# Alpha-power gate delay: sensitivity to threshold spread and shift of the mean

## Model and conventions

A gate at supply $V$ has the alpha-power delay

$$
t=\frac{K\,V}{(V-V_T)^{\alpha}},\qquad \alpha>0,\quad V>V_T .
$$

- $V_T$ is a threshold magnitude, so a larger $V_T$ means a smaller overdrive and a longer delay.
- $K>0$ and $V$ are fixed. The threshold is the one random quantity, and one value of $V_T$ describes the gate.
- $V_{T0}$ is the mean threshold and $\sigma_{VT}$ its standard deviation.
- $u_0=V-V_{T0}>0$ is the nominal overdrive.
- $t_0=KV/u_0^{\alpha}$ is the nominal delay, that is, the delay at the mean threshold. It is not the mean delay.
- $E$ denotes the average over the threshold distribution, and $\sigma_t$ is the standard deviation of $t$.

Scale the threshold deviation by the overdrive:

$$
x=\frac{V_T-V_{T0}}{u_0},\qquad \varepsilon=\frac{\sigma_{VT}}{u_0},\qquad E[x]=0,\quad E[x^2]=\varepsilon^2 .
$$

Since $V-V_T=u_0(1-x)$, the scaled delay is

$$
\frac{t}{t_0}=(1-x)^{-\alpha}.
$$

Write $x=\varepsilon Z$, where $Z$ has mean 0, variance 1 and a fixed distribution with $|Z|\le c$. Then $|x|\le r$ with $r=c\,\varepsilon$. Small spread means $\varepsilon\to0$ at fixed $\alpha$ and fixed distribution of $Z$, with $r<1$ throughout. The symbol $O(\varepsilon^n)$ refers to this limit.

## Result

$$
\frac{\sigma_t}{t_0}=\frac{\alpha\,\sigma_{VT}}{V-V_{T0}}+O(\varepsilon^2),
$$

$$
\frac{E[t]-t_0}{t_0}=\frac{\alpha(\alpha+1)}{2}\,\frac{\sigma_{VT}^2}{(V-V_{T0})^2}+O(\varepsilon^3).
$$

The second line gives $E[t]=t_0\,(1+O(\varepsilon^2))$. Dividing $\sigma_t$ by $E[t]$ instead of $t_0$ therefore leaves the leading term of the first line unchanged.

## Route 1: Taylor expansion in the threshold

**Derivatives.** Let $f(x)=(1-x)^{-\alpha}$. Then

$$
f'(x)=\alpha(1-x)^{-\alpha-1},
$$

$$
f''(x)=\alpha(\alpha+1)(1-x)^{-\alpha-2},
$$

$$
f'''(x)=\alpha(\alpha+1)(\alpha+2)(1-x)^{-\alpha-3}.
$$

At $x=0$ the first two are $\alpha$ and $\alpha(\alpha+1)$.

**Mean.** Taylor's theorem with the Lagrange remainder gives, for $|x|\le r$,

$$
f(x)=1+\alpha x+\frac{\alpha(\alpha+1)}{2}x^2+R(x),
$$

$$
|R(x)|\le\frac{\alpha(\alpha+1)(\alpha+2)}{6}\,\frac{|x|^3}{(1-r)^{\alpha+3}} .
$$

The bound follows because $f'''$ increases with $x$, so its largest value on $[-r,r]$ is at $x=r$.

Take the average. The linear term vanishes because $E[x]=0$, and the quadratic term contains $E[x^2]=\varepsilon^2$:

$$
E\!\left[\frac{t}{t_0}\right]=1+\frac{\alpha(\alpha+1)}{2}\varepsilon^2+E[R].
$$

From $|x|^3\le r\,x^2$ follows $E[|x|^3]\le r\varepsilon^2=c\,\varepsilon^3$. Hence

$$
|E[R]|\le B_1,\qquad B_1=\frac{\alpha(\alpha+1)(\alpha+2)}{6}\,\frac{r\,\varepsilon^2}{(1-r)^{\alpha+3}}=O(\varepsilon^3).
$$

This is the stated mean shift.

**Standard deviation.** Stop the expansion one order earlier:

$$
f(x)=1+\alpha x+g(x),\qquad |g(x)|\le G\,x^2,\qquad G=\frac{\alpha(\alpha+1)}{2(1-r)^{\alpha+2}} .
$$

The constant 1 does not contribute to the spread. The linear part $\alpha x$ has standard deviation $\alpha\varepsilon$. For two random quantities $X$ and $Y$ of finite variance, the triangle inequality for standard deviations reads

$$
|\,\mathrm{sd}(X+Y)-\mathrm{sd}(X)\,|\le \mathrm{sd}(Y)\le\sqrt{E[Y^2]} .
$$

Put $X=\alpha x$ and $Y=g(x)$. Because $x^4\le r^2x^2$,

$$
\sqrt{E[g^2]}\le G\sqrt{E[x^4]}\le G\,r\,\varepsilon .
$$

Therefore

$$
\left|\frac{\sigma_t}{t_0}-\alpha\varepsilon\right|\le B_2,\qquad B_2=G\,r\,\varepsilon=O(\varepsilon^2).
$$

Inserting $\varepsilon=\sigma_{VT}/(V-V_{T0})$ completes the first derivation.

## Route 2: gamma integral and moment generating function

This route does not differentiate the delay. It writes a negative power as a superposition of exponentials and averages the exponentials.

**Representation.** For $q>0$ and $y>0$, the substitution $v=sy$ in the definition of the gamma function gives

$$
y^{-q}=\frac{1}{\Gamma(q)}\int_0^\infty s^{q-1}e^{-sy}\,ds .
$$

Set $y=1-x$ and average. The integrand is positive, so Tonelli's theorem permits the average to be taken inside the integral:

$$
m_q\equiv E\big[(1-x)^{-q}\big]=\frac{1}{\Gamma(q)}\int_0^\infty s^{q-1}e^{-s}M(s)\,ds,\qquad M(s)=E[e^{sx}].
$$

Since $M(s)\le e^{rs}$ and $r<1$, the integral converges.

**Generating function.** For any real $w$, the exponential series and $n!\ge 6\,(n-3)!$ for $n\ge3$ give

$$
\left|e^{w}-1-w-\frac{w^2}{2}\right|\le\sum_{n\ge3}\frac{|w|^n}{n!}\le\frac{|w|^3}{6}\,e^{|w|} .
$$

With $w=sx$, $E[x]=0$ and $E[|x|^3]\le r\varepsilon^2$,

$$
M(s)=1+\frac{s^2\varepsilon^2}{2}+\rho(s),\qquad |\rho(s)|\le\frac{s^3\,r\,\varepsilon^2}{6}\,e^{rs}.
$$

**Integration.** The term 1 in $M$ integrates to $\Gamma(q)/\Gamma(q)=1$. The quadratic term needs

$$
\frac{1}{\Gamma(q)}\int_0^\infty s^{q+1}e^{-s}\,ds=\frac{\Gamma(q+2)}{\Gamma(q)}=q(q+1).
$$

The remainder needs

$$
\frac{1}{\Gamma(q)}\int_0^\infty s^{q+2}e^{-(1-r)s}\,ds=\frac{q(q+1)(q+2)}{(1-r)^{q+3}} .
$$

Together,

$$
m_q=1+\frac{q(q+1)}{2}\varepsilon^2+\rho_q,\qquad |\rho_q|\le\frac{q(q+1)(q+2)}{6}\,\frac{r\,\varepsilon^2}{(1-r)^{q+3}}=O(\varepsilon^3).
$$

**Mean.** Put $q=\alpha$:

$$
\frac{E[t]}{t_0}=m_\alpha=1+\frac{\alpha(\alpha+1)}{2}\varepsilon^2+O(\varepsilon^3).
$$

**Standard deviation.** The squared delay is again a power, $(t/t_0)^2=(1-x)^{-2\alpha}$. Its mean is the same formula at $q=2\alpha$:

$$
m_{2\alpha}=1+\alpha(2\alpha+1)\varepsilon^2+O(\varepsilon^3).
$$

The square of the mean is

$$
m_\alpha^2=1+\alpha(\alpha+1)\varepsilon^2+O(\varepsilon^3).
$$

Subtract:

$$
\frac{\sigma_t^2}{t_0^2}=m_{2\alpha}-m_\alpha^2=\big[\alpha(2\alpha+1)-\alpha(\alpha+1)\big]\varepsilon^2+O(\varepsilon^3)=\alpha^2\varepsilon^2+O(\varepsilon^3).
$$

The positive square root is

$$
\frac{\sigma_t}{t_0}=\alpha\varepsilon\sqrt{1+O(\varepsilon)}=\alpha\varepsilon+O(\varepsilon^2).
$$

Inserting $\varepsilon=\sigma_{VT}/(V-V_{T0})$ completes the second derivation.

## What each route assumes

**Both routes**

- $K$ and $V$ do not vary with the threshold.
- The threshold deviation has mean zero and variance $\sigma_{VT}^2$. Symmetry is not used.
- The deviation is bounded, with $r<1$, so every gate in the ensemble has positive overdrive.

**Route 1**

- The delay has three continuous derivatives on the interval of thresholds that occur.
- The power form enters through the derivatives and their bounds. For another delay law $t(V_T)$ with three continuous derivatives, the same steps give the leading terms $\sigma_t=|t'(V_{T0})|\,\sigma_{VT}$ and $E[t]-t(V_{T0})=\tfrac12 t''(V_{T0})\,\sigma_{VT}^2$, provided these derivatives are nonzero.

**Route 2**

- The delay is a negative power of the overdrive. This supplies the gamma integral, and it makes the squared delay a case of the same formula.
- The generating function grows slowly enough for the integral over $s$ to converge. The bound $r<1$ secures this.

**Why the bound matters.** An untruncated normal threshold has nonzero probability of $V_T\ge V$, where the delay law is undefined. Discarding those gates does not repair the mean when $\alpha>1$. The remaining density is positive at zero overdrive, and near $y=1-x=0$ the average contains a positive multiple of

$$
\int_{\eta}^{1}y^{-\alpha}\,dy=\frac{\eta^{1-\alpha}-1}{\alpha-1}\;\longrightarrow\;\infty\qquad(\eta\to0).
$$

In Route 2 an untruncated normal threshold has $M(s)=e^{s^2\varepsilon^2/2}$, which outgrows $e^{s}$, so the integral over $s$ diverges for every $\alpha>0$. A normal distribution cut symmetrically at a fixed multiple of its width, with $r<1$, satisfies the premises. Then $\sigma_{VT}$ is the standard deviation after the cut.

## Numbers for a model gate

Take a model gate of the 28 nm class at a reduced supply of 0.7 V. The class label enters no formula. Assumed parameters are a mean threshold of 0.4 V, a threshold standard deviation of 20 mV and $\alpha=$ 1.3. The results belong to this model.

The overdrive is 0.300 V and $\varepsilon=$ 0.0667. The leading terms are

- relative spread $\alpha\varepsilon$: 8.67 %,
- mean shift $\alpha(\alpha+1)\varepsilon^2/2$: 0.664 %.

**Check with a uniform threshold.** Assume that $V_T$ is uniformly distributed. A uniform $x$ on $[-r,r]$ has variance $r^2/3$, so $r=\sqrt3\,\varepsilon$. For $q\ne1$ its moments are

$$
m_q=\frac{1}{2r}\int_{-r}^{r}(1-x)^{-q}\,dx=\frac{(1-r)^{1-q}-(1+r)^{1-q}}{2r\,(q-1)} .
$$

The mean shift is $m_\alpha-1$ and the relative spread is $\sqrt{m_{2\alpha}-m_\alpha^2}$, without expansion in $\varepsilon$. The table also lists a comparison supply of 0.9 V, with the same threshold distribution and the same $\alpha$.

| Quantity, relative to $t_0$ at that supply | 0.7 V | 0.9 V |
|---|---|---|
| Spread, leading term | 8.67 % | 5.20 % |
| Spread, uniform threshold | 8.78 % | 5.22 % |
| Mean shift, leading term | 0.664 % | 0.239 % |
| Mean shift, uniform threshold | 0.671 % | 0.240 % |

At 0.7 V the bounds are $B_2=$ 1.73 % for the spread and $B_1=$ 0.143 % for the mean shift. The differences between the leading terms and the uniform-threshold values lie within them.

**Effect of the supply.** At fixed $\sigma_{VT}$ the leading spread scales as $1/u_0$ and the leading mean shift as $1/u_0^2$. Going from 0.9 V to 0.7 V multiplies them by 1.67 and 2.78.

The supply $V$ is varied in the plot of the relative spread and mean shift, with $V_{T0}=$ 0.4 V, $\sigma_{VT}=$ 20 mV and $\alpha=$ 1.3 held fixed. Both quantities grow as the supply is lowered towards the mean threshold. The leading terms nearly coincide with the uniform-threshold values at the higher supplies and fall visibly below them at the lowest ones.

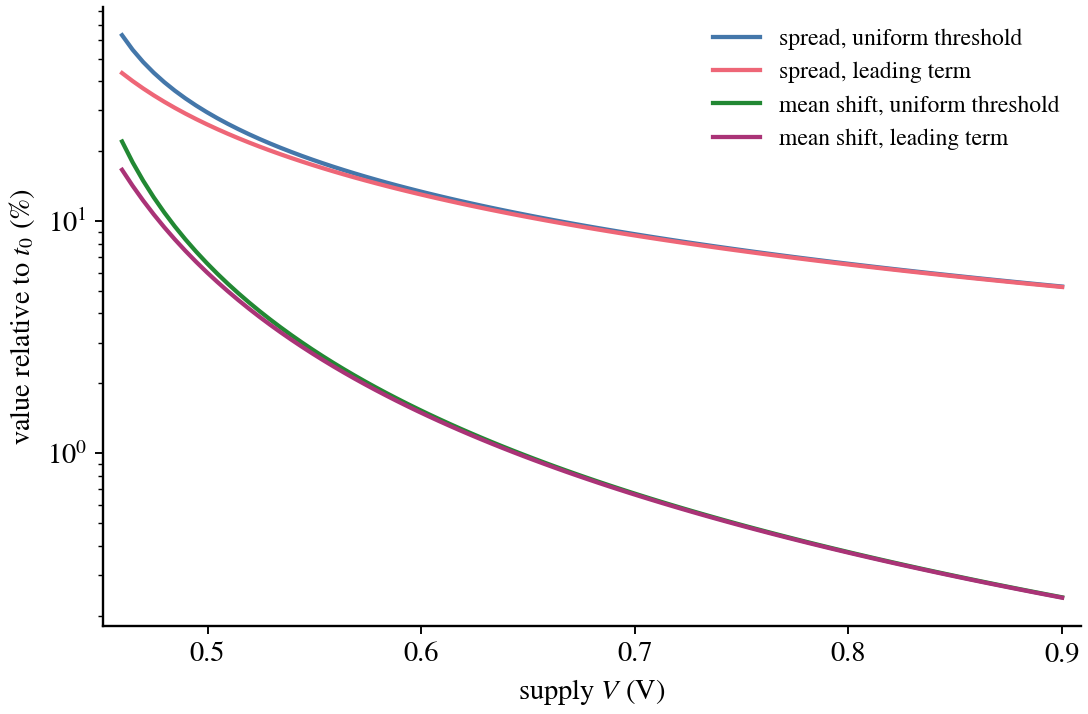

**Effect along a path.** Let $N$ gates in series have equal $t_0$ and independent thresholds with the same distribution, and let the path delay be the sum of the gate delays. Means add, and variances add. To leading order the path mean rises by $N\,\alpha(\alpha+1)\varepsilon^2t_0/2$, while the path standard deviation is $\sqrt N\,\alpha\varepsilon\,t_0$. Their ratio is

$$
\frac{\text{mean rise}}{\text{standard deviation}}=\frac{\sqrt N\,(\alpha+1)\,\varepsilon}{2} .
$$

It reaches 1 at $N=4/[(\alpha+1)\varepsilon]^2$, which is 170 for the model gate at 0.7 V. Averaging along the path reduces the relative spread as $1/\sqrt N$ and leaves the relative mean shift unchanged.